# Stefan flow and radial uniformity in a wafer stack

**Student:** Germane diffuses in from the wafer edge and is consumed on the way to the centre. That is a linear diffusion problem with a sink. Why bring in a gas flow?

**Lecturer:** Because the reaction changes the number of gas molecules:

$$\mathrm{GeH_4 \rightarrow Ge(s) + 2\,H_2}.$$

Each molecule that disappears is replaced by two, and at steady state the surplus must leave through the edge. Germane therefore diffuses inward against an outward flow. Let me treat a precursor A that yields $n$ molecules of one gaseous product B; germane has $n=2$.

**Student:** Which premises do you need?

**Lecturer:** These:

1. Two parallel wafers of radius $R$ enclose a gap of width $d$. The state is steady and axisymmetric.
2. The gas is ideal, with uniform temperature and pressure, so its total molar concentration $C$ is uniform.
3. The gas contains A and B alone and reacts only at the surfaces. The mole fraction $x$ of A depends on the radius $r$ but not on the position across the gap.
4. Both wafer faces consume A at the molar rate $kCx$ per unit area, with the same constant $k$.
5. Diffusion is binary, with a constant coefficient $D$.
6. The mole fraction at the edge is fixed: $x(R)=x_R$.

Molar fluxes $N_A$ and $N_B$ are radial, averaged across the gap, and positive outward.

## The two fluxes are tied together

**Student:** The gas is mostly hydrogen carrier. I would call the carrier stagnant and set $N_B=0$.

**Lecturer:** The balance for B forbids that. Take a ring between $r$ and $r+dr$. Its gas volume is $2\pi r\,d\,dr$ and its two reacting faces have the total area $4\pi r\,dr$. Dividing each balance by the volume gives

$$\frac1r\frac{d(rN_A)}{dr}=-\frac{2kCx}{d},\qquad \frac1r\frac{d(rN_B)}{dr}=+\frac{2nkCx}{d}.$$

Multiply the first equation by $n$ and add the second:

$$\frac{d}{dr}\left[r\,(N_B+nN_A)\right]=0 .$$

The bracket is constant. It vanishes at $r=0$, where the fluxes are finite, so it vanishes everywhere:

$$N_B=-nN_A .$$

Carrier hydrogen and product hydrogen are the same species, so $N_B$ counts both. However much carrier is present, the net hydrogen flux is set by the reaction.

**Student:** Then the total flux is $N_A+N_B=(1-n)N_A$. Since $N_A$ is negative, this is outward for $n>1$.

**Lecturer:** Yes. Fick's law holds relative to the molar-average velocity, so the flux of A is a diffusive part plus its share of the total flux:

$$N_A=-CD\frac{dx}{dr}+x\,(N_A+N_B)=-CD\frac{dx}{dr}-(n-1)\,x\,N_A .$$

Collecting the terms in $N_A$ gives

$$N_A=-\frac{CD}{1+(n-1)x}\,\frac{dx}{dr}.$$

For $n>1$ and $x>0$ the denominator exceeds 1. A given inward flux then needs a steeper gradient than it would without the flow.

## From the flux to the profile

**Student:** But now the equation for $x$ is nonlinear.

**Lecturer:** It can still be integrated once. Integrate the balance for A from the centre to $r$:

$$rN_A(r)=-\frac{2kC}{d}\int_0^r x(r')\,r'\,dr' .$$

Insert the flux law, and introduce

$$\rho=\frac rR,\qquad \varphi=\frac{kR^2}{2Dd}.$$

The result is

$$\frac{dx}{d\rho}=\left[1+(n-1)x\right]\frac{4\varphi}{\rho}\int_0^\rho x(\rho')\,\rho'\,d\rho' .$$

Weak depletion means $\varphi\ll1$ at fixed $n$ and $x_R$. To lowest order, put $x=x_R$ on the right. The integral is $x_R\rho^2/2$, and with

$$s=1+(n-1)x_R$$

we get

$$\frac{dx}{d\rho}=2\varphi s\,x_R\,\rho .$$

Integrating inward from the edge, where $x=x_R$, gives

$$x(\rho)=x_R\left[1-\varphi s\,(1-\rho^2)\right]+O(\varphi^2).$$

**Student:** That is a mole fraction. I care about the deposition rate.

**Lecturer:** The local rate is $kCx$, with $k$ and $C$ uniform, so the fractional differences are equal. Define $\delta$ as the edge rate minus the centre rate, divided by the edge rate. Then

$$\boxed{\;\delta=\frac{x_R-x(0)}{x_R}\simeq\left[1+(n-1)x_R\right]\frac{kR^2}{2Dd}\;}$$

In the dilute limit $x_R\to0$ the bracket becomes 1. For a pure precursor at the edge, $x_R=1$, it becomes $n$. Pure germane thus doubles the dilute value at the same $k$, $D$, $R$ and $d$.

**Student:** Where does the 2 in the denominator come from? A disc with a uniform sink usually gives me a 4.

**Lecturer:** The 4 comes from integrating over the disc, and the two reacting faces turn it into a 2. If one face were inert, the sink would be halved, and $\delta$ with it, giving $kR^2/(4Dd)$ times the same bracket.

## Checking the flow term separately

**Student:** I'd like to see the correction come from the flow itself, not from a rearranged denominator.

**Lecturer:** Let $v=(N_A+N_B)/C$ be the molar-average velocity. At lowest order the integrated balance gives $N_A=-kCx_Rr/d$, so

$$v=(n-1)\frac{k x_R r}{d}.$$

Fick's law with flow, solved for the gradient, reads

$$\frac{dx}{dr}=-\frac{N_A}{CD}+\frac{v\,x}{D}.$$

Set $x=x_R$ in the last term, integrate from 0 to $R$, and divide by $x_R$:

$$\delta\simeq\frac{kR^2}{2Dd}+\frac1D\int_0^R v\,dr=\varphi+(n-1)x_R\,\varphi .$$

The first term supplies the flux that the surfaces consume. The second offsets the outward sweep. Their sum is the boxed result.

**Student:** So if $n=1$, there is no correction?

**Lecturer:** Right, because then $v=0$. For $n<1$ the flow runs inward and the correction is negative.

## How weak is weak?

**Student:** You dropped everything of order $\varphi^2$. That could be as large as the correction you are so pleased with.

**Lecturer:** Then let us compute it. Put the first-order profile into the integrated equation. Since $(n-1)x_R=s-1$, the two factors become

$$1+(n-1)x=s\left[1-(s-1)\varphi(1-\rho^2)\right],$$

$$\frac{4\varphi}{\rho}\int_0^\rho x\,\rho'\,d\rho'=2\varphi x_R\,\rho\left[1-\varphi s\left(1-\frac{\rho^2}{2}\right)\right].$$

Multiply them and keep terms through $\varphi^2$:

$$\frac{1}{x_R}\frac{dx}{d\rho}=2\varphi s\rho\left[1-\varphi(s-1)(1-\rho^2)-\varphi s\left(1-\frac{\rho^2}{2}\right)\right].$$

The two integrals needed are

$$\int_0^1 2\rho(1-\rho^2)\,d\rho=\frac12,\qquad \int_0^1 2\rho\left(1-\frac{\rho^2}{2}\right)d\rho=\frac34 .$$

Hence

$$\delta=\varphi s\left[1-\varphi\left(\frac{s-1}{2}+\frac{3s}{4}\right)\right]+O(\varphi^3)
=\varphi s\left[1-\frac{5s-2}{4}\,\varphi\right]+O(\varphi^3).$$

For $n\ge1$ we have $s\ge1$, so the second-order term lowers $\delta$. It can now be compared with the flow term $(n-1)x_R\varphi$.

## Germane in hydrogen on 300 mm wafers

**Student:** Let's have numbers, then. The gas is 10 percent germane in hydrogen.

**Lecturer:** Take that composition at the wafer edge, so $x_R$ is 10 percent, and $R$ is 150 mm. The rest is a model with assumed parameters: a gap $d$ of 10 mm, a surface rate constant $k$ of 0.8 cm/s, and a diffusion coefficient $D$ of 4000 cm²/s at the process temperature and pressure. With $n=2$:

| Quantity | Value |
|---|---|
| Dilute result, $\varphi=kR^2/(2Dd)$ | 2.250 percent |
| Stefan factor, $s=1+x_R$ | 1.10 |
| Corrected difference, $\delta\simeq s\varphi$ | 2.475 percent |
| With the second-order term | 2.426 percent |
| Outward gas velocity at the edge, $kx_RR/d$ | 1.20 cm/s |

**Student:** So the flow adds 0.225 percentage points, and the second-order term takes away 0.049. My objection fails for these parameters.

**Lecturer:** It does: the flow term is the larger of the two. To first order, the model's centre rate lies 2.475 percent below its edge rate, compared with 2.250 percent when Stefan flow is left out.

The rate difference $\delta$ between edge and centre is plotted against the germane mole fraction $x_R$ at the edge, with $R$ = 150 mm, $d$ = 10 mm, $k$ = 0.8 cm/s and $D$ = 4000 cm²/s held fixed. To first order it rises linearly from the dilute value to twice that value for pure germane. The second-order term lowers it only slightly, though by more as $x_R$ grows.

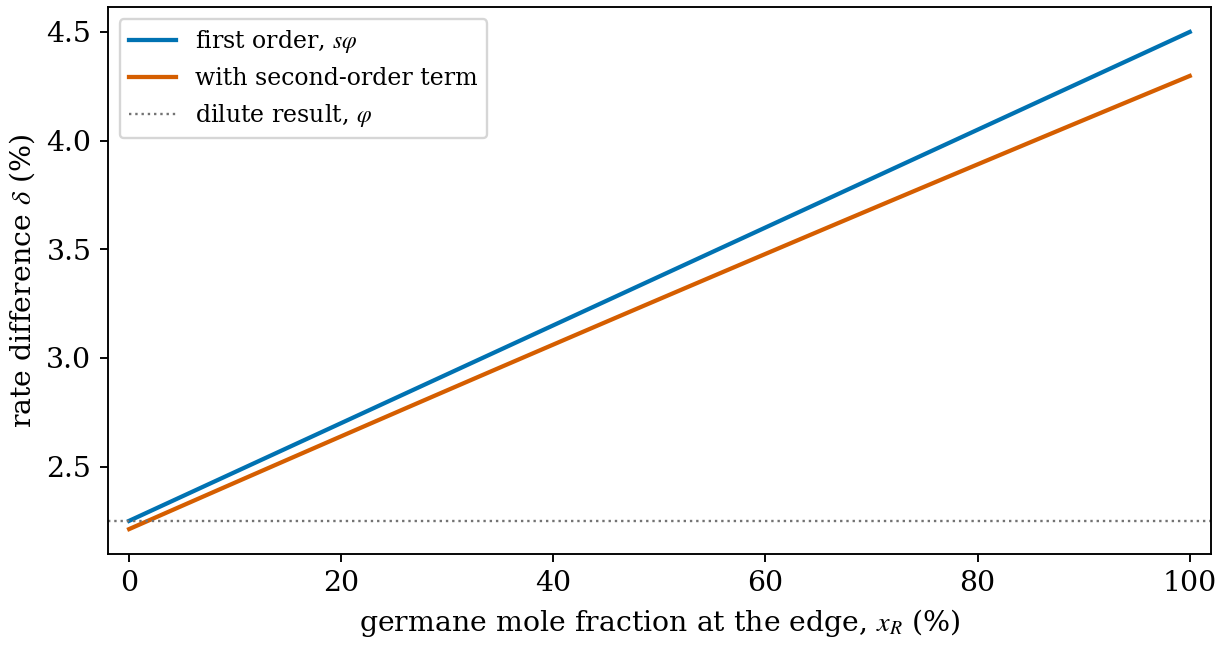

